# Motional resistance of a capacitive-gap resonator

**Premises.** The resonator has one coordinate $x$, the displacement of its face toward a fixed electrode, and obeys

$$m\ddot x+b\dot x+kx=F .$$

The mass $m$, damping constant $b$ and mechanical stiffness $k$ are independent of bias, gap and amplitude. They define $\omega_0=\sqrt{k/m}$ and $Q=\sqrt{km}/b$. The two faces are ideal conductors of area $A$, a distance $g_0$ apart at zero voltage. Their capacitance is taken as $C(x)=\varepsilon A/(g_0-x)$, with absolute permittivity $\varepsilon$ and no fringing field.

An ideal source imposes $V=V_p+v(t)$ with bias $V_p>0$. The charge is $q=CV$, and the port current is $I=\dot q$. Units are SI. A hat marks a complex peak amplitude with time factor $e^{i\omega t}$.

## Problem 1. The sign of the force

At fixed voltage the field energy grows as the gap closes. Show that the force is nevertheless attractive.

**Solution.** During a displacement $dx$ the source does the work $V\,dq=V^2dC$. The field energy $CV^2/2$ takes up half of it, and the other half is the mechanical work $F\,dx$. Hence

$$F=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon AV^2}{2(g_0-x)^2}.$$

This is positive, so it points toward the electrode. The source pays for both the motion and the added field energy.

## Problem 2. The gap under bias

Find the static gap $g=g_0-x_0$ at $v=0$, and the bias range in which it is stable.

**Solution.** The balance $kx_0=F$ reads

$$k(g_0-g)=\frac{\varepsilon AV_p^2}{2g^2}. \tag{1}$$

A further displacement raises the attraction at the rate

$$k_e=\frac{\partial F}{\partial x}=\frac{\varepsilon AV_p^2}{g^3},\qquad \kappa\equiv\frac{k_e}{k}=\frac{2(g_0-g)}{g},$$

where the last form uses (1). The net stiffness is $k-k_e$, so stability requires $\kappa<1$, that is $g>2g_0/3$.

By (1), $V_p^2$ is proportional to $g^2(g_0-g)$, which peaks at $g=2g_0/3$. The peak defines the pull-in voltage $V_{PI}$:

$$V_{PI}^2=\frac{8kg_0^3}{27\varepsilon A},\qquad \left(\frac{V_p}{V_{PI}}\right)^2=\frac{27}{4}\,d\,(1-d)^2,\qquad d=\frac{x_0}{g_0}. \tag{2}$$

For each $V_p<V_{PI}$ there is one stable root, with $d<1/3$. From here on, $g$ is the gap at that root.

## Problem 3. One coefficient for both directions

Put $x=x_0+\xi$. Expand force and charge to first order in $\xi/g$ and $v/V_p$; this is the meaning of "small motion" below.

**Solution.** With $C_0=\varepsilon A/g$ and $F_0=\varepsilon AV_p^2/(2g^2)$,

$$F=F_0\frac{(1+v/V_p)^2}{(1-\xi/g)^2}\simeq F_0+\eta v+k_e\xi ,$$

$$q=C_0V_p\frac{1+v/V_p}{1-\xi/g}\simeq C_0V_p+C_0v+\eta\xi ,$$

where

$$\eta=\frac{\varepsilon AV_p}{g^2}.$$

The static force cancels against $kx_0$, leaving

$$m\ddot\xi+b\dot\xi+(k-k_e)\xi=\eta v,\qquad I=C_0\dot v+\eta\dot\xi . \tag{3}$$

*Why the same $\eta$ appears twice.* Force and charge are the derivatives of $C(x)V^2/2$ with respect to $x$ and $V$. Thus $\partial F/\partial V$ and $\partial q/\partial x$ are the same mixed second derivative.

*Where the factor 1/2 went.* It cancels against the 2 in the cross term $2V_pv$ of $(V_p+v)^2$.

## Problem 4. The motional resistance

Find the admittance of the port and identify its resistive element.

**Solution.** The first equation of (3) gives

$$\hat\xi=\frac{\eta\hat v}{k-k_e-m\omega^2+i\omega b}.$$

The motional current is $\hat I_m=i\omega\eta\hat\xi$. Adding the current through $C_0$ gives

$$Y=\frac{\hat I}{\hat v}=i\omega C_0+\frac{1}{R_m+i\omega L_m+1/(i\omega C_m)},$$

$$R_m=\frac{b}{\eta^2},\qquad L_m=\frac{m}{\eta^2},\qquad C_m=\frac{\eta^2}{k-k_e}.$$

The port is a series branch in parallel with $C_0$. The reactances of the branch cancel at $\omega_s=\omega_0\sqrt{1-\kappa}$. Inserting $b=\sqrt{km}/Q$ and $\eta$ yields

$$\boxed{R_m=\frac{\sqrt{km}\;g^4}{Q\,\varepsilon^2A^2V_p^2}} \tag{4}$$

for small motion about the stable bias point of the parallel-plate model.

*Where the fourth power comes from.* One factor $g^{-2}$ converts voltage into force, and a second converts velocity into current.

*What the resistor dissipates.* Its mean power is $R_m|\hat I_m|^2/2=b\,\omega^2|\hat\xi|^2/2$, which is the mean power lost to mechanical damping.

## Problem 5. Which Q, and which resistance at the port

Show how $R_m$ and a quality factor follow from $Y(\omega)$, and decide whether $k$ or $k-k_e$ belongs in (4).

**Solution.** Let $X_m=[m\omega-(k-k_e)/\omega]/\eta^2$ be the reactance of the series branch. Since $C_0$ adds nothing to the real part,

$$\operatorname{Re}Y=\frac{R_m}{R_m^2+X_m^2}.$$

The conductance peaks at $\omega_s$ with height $1/R_m$. It falls to half where $X_m=\pm R_m$, at

$$\omega_\pm=\frac{\sqrt{b^2+4m(k-k_e)}\pm b}{2m}.$$

The full width is $b/m=\omega_0/Q$. The quality factor of the biased peak is therefore $Q_s=m\omega_s/b=Q\sqrt{1-\kappa}$, and

$$\frac{\sqrt{(k-k_e)m}}{Q_s}=\frac{\sqrt{km}}{Q}=b .$$

Either pair, $(k,Q)$ or $(k-k_e,Q_s)$, gives the same $R_m$. Combining $k$ with $Q_s$ overstates it by the factor $1/\sqrt{1-\kappa}$.

*The impedance magnitude is a different quantity.* At $\omega_s$ the ratio of the motional current amplitude to that through $C_0$ is $M=1/(\omega_sC_0R_m)$, so

$$\frac{1}{|Y(\omega_s)|}=\frac{R_m}{\sqrt{1+M^{-2}}}. \tag{5}$$

This approaches $R_m$ for $M\gg1$.

## Problem 6. What the fourth power holds fixed

Keep $k$, $m$, $Q$, $\varepsilon$ and $A$ fixed. Find how $R_m$ depends on the unbiased gap $g_0$, first at fixed $V_p$ and then at fixed $V_p/V_{PI}$.

**Solution.** *Fixed bias.* Equation (4) is a fourth power of the biased gap $g$. From (1), $g_0/g=1+\kappa/2$ and $dg_0/dg=1-\kappa$. Hence

$$\frac{d\ln R_m}{d\ln g_0}=4\,\frac{g_0}{g}\frac{dg}{dg_0}=\frac{4+2\kappa}{1-\kappa}.$$

The exponent tends to 4 as $\kappa\to0$ and diverges at pull-in.

*Fixed fraction of pull-in.* By (2), $d$ is now constant, and so are $g/g_0$ and $\kappa$. Using $\eta^2=k_eC_0=\kappa kC_0$,

$$R_m=\frac{1}{\kappa Q\omega_0C_0}=\frac{g}{\kappa Q\omega_0\varepsilon A}.$$

The resistance is linear in the gap, because $V_p^2\propto g_0^3$ removes three of the four powers.

*A floor set by stability.* With $\kappa<1$ and $g>2g_0/3$, every stable bias gives $R_m>2g_0/(3Q\omega_0\varepsilon A)$.

## Problem 7. Stiffness, mass and area of a square plate

A (001) plate of a cubic crystal has side $L$, thickness $h$, density $\rho$ and elastic constants $c_{11}$, $c_{12}$, $c_{44}$. Its edges run along $\langle110\rangle$ directions, with coordinates $r_1,r_2$ measured along them from the centre. Restrict both static and vibrating displacements to the square-extensional shape

$$u_1=x\sin\frac{\pi r_1}{L},\qquad u_2=x\sin\frac{\pi r_2}{L}.$$

Assume plane stress, and count the kinetic energy of this in-plane motion. Four electrodes, wired together, face the four edges across equal gaps. Find $A$, $m$ and $k$.

**Solution.** *Area.* Each edge moves outward by $x$ along its whole length. Thus $x$ is the gap change required by the premises, and $A=4Lh$.

*Mass.* Each squared sine averages to 1/2 over the plate. The kinetic energy is then $\rho hL^2\dot x^2/2$, so $m=\rho hL^2$, the full mass of the plate.

*Stiffness.* The strains along the edges are $e_j=(\pi x/L)\cos(\pi r_j/L)$, with no shear in these axes. In the cube axes, turned by 45°, both in-plane normal strains equal $\bar e=(e_1+e_2)/2$, and the engineering shear is $e_1-e_2$. With thickness strain $e_3$, the energy density is

$$w=\tfrac12c_{11}(2\bar e^2+e_3^2)+c_{12}(\bar e^2+2\bar e e_3)+\tfrac12c_{44}(e_1-e_2)^2 .$$

Plane stress means $\partial w/\partial e_3=0$, so $e_3=-2c_{12}\bar e/c_{11}$ and

$$w=\tfrac12c_a(e_1^2+e_2^2)+c_be_1e_2 ,$$

$$c_a=\frac B2+c_{44},\qquad c_b=\frac B2-c_{44},\qquad B=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}.$$

Over the square, each $e_j^2$ integrates to $\pi^2x^2/2$, and $e_1e_2$ integrates to $4x^2$. Equating the total strain energy to $kx^2/2$ gives

$$k=h(\pi^2c_a+8c_b),\qquad \omega_0=\frac1L\sqrt{\frac{\pi^2c_a+8c_b}{\rho}}. \tag{6}$$

## Problem 8. A silicon plate at 13 MHz

Design the plate of Problem 7 for an unbiased frequency $\omega_0/2\pi$ of 13 MHz. Use the compiled silicon values $c_{11}$ = 165.64 GPa, $c_{12}$ = 63.94 GPa and $c_{44}$ = 79.51 GPa (Oses 2018).

Assume a density of 2300 kg/m³, a thickness of 10 µm, $Q$ = 100000, a vacuum gap $g_0$ = 200 nm and a bias of 20 V. The results belong to this model. Find the equivalent circuit, its dependence on the gap, and the gap that gives $R_m$ = 50 Ω.

**Solution.** *Mechanics.* The moduli are $c_a$ = 170 GPa and $c_b$ = 10.6 GPa. Equation (6) gives $L$ = 339 µm and $k$ = 1.76 × 10⁷ N/m. Then $m$ = 2.64 × 10⁻⁹ kg, $A$ = 1.35 × 10⁻⁸ m² and $b$ = 2.15 × 10⁻⁶ kg/s.

*Bias point.* Equation (2) gives $V_{PI}$ = 590 V and $x_0$ = 0.0341 nm, so $\kappa$ = 3.41 × 10⁻⁴. The bias lowers the resonance by 2220 Hz. Although $\kappa\ll1$, this shift exceeds the full width of the conductance peak, 130 Hz.

*Circuit.* With $\varepsilon=\varepsilon_0$, the coupling is $\eta$ = 6.00 × 10⁻⁵ N/V, and (4) gives

**$R_m$ = 599 Ω.**

The other elements are $L_m$ = 0.733 H, $C_m$ = 0.205 fF and $C_0$ = 0.600 pF. An assumed drive amplitude of 1 mV at $\omega_s$ produces $|\hat\xi|=\eta|\hat v|/(\omega_sb)$ = 0.341 nm. The expansion parameters of Problem 3 are then $|\hat\xi|/g$ = 0.00171 and $|\hat v|/V_p$ = 5.00 × 10⁻⁵.

*Gap dependence.* Solving (2) and (4) for three further assumed gaps, at the same bias and $Q$, gives:

| $g_0$ (nm) | $\kappa$ | $R_m$ (Ω) | $M$ |
|---|---|---|---|
| 100 | 0.00274 | 37.2 | 274 |
| 200 | 3.41 × 10⁻⁴ | 599 | 34.1 |
| 400 | 4.26 × 10⁻⁵ | 9580 | 4.26 |
| 800 | 5.33 × 10⁻⁶ | 1.53 × 10⁵ | 0.533 |

Each doubling of $g_0$ multiplies $R_m$ by 16 to within one percent. At the widest gap $M<1$, so more current passes through $C_0$ than through the motional branch. There (5) gives an impedance magnitude of 7.21 × 10⁴ Ω, less than half of $R_m$.

The step from the resistance (4) to the port impedance (5) is plotted against $g_0$ for the same plate, with $V_p$ = 20 V and $Q$ = 100000 held fixed. At narrow gaps $1/|Y(\omega_s)|$ coincides with $R_m$, and both rise very nearly as $g_0^4$. Beyond $g_0$ = 648 nm, where $M=1$, $R_m$ keeps this slope, while the impedance magnitude bends over to $1/(\omega_sC_0)$, which grows only linearly with the gap.

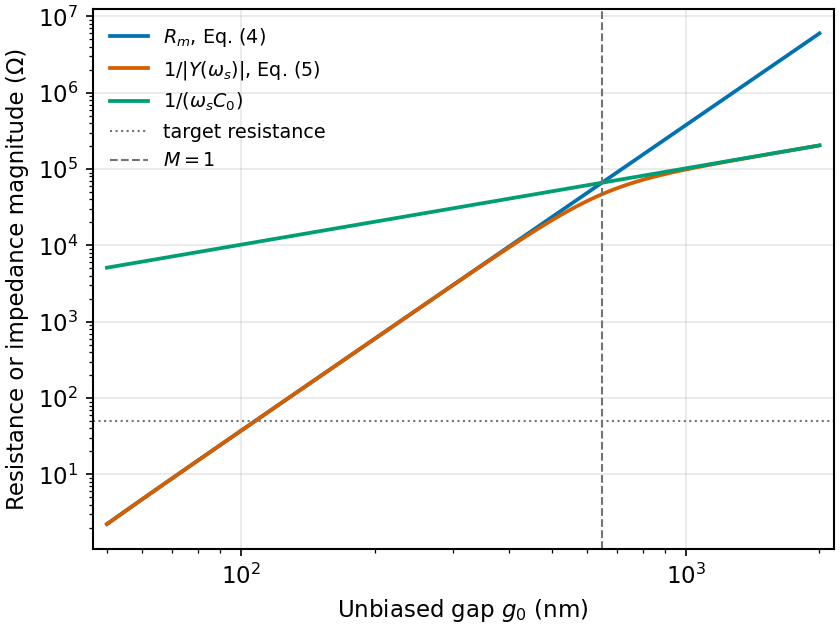

*Gap for the target resistance.* Inverting (4),

$$g=\left(\frac{R_mQ\,\varepsilon_0^2A^2V_p^2}{\sqrt{km}}\right)^{1/4},$$

so 50 Ω requires $g$ = 107.5 nm. By (1), the unbiased gap must be $g_0$ = 107.6 nm. This bias point has $\kappa$ = 0.00220 and is therefore stable.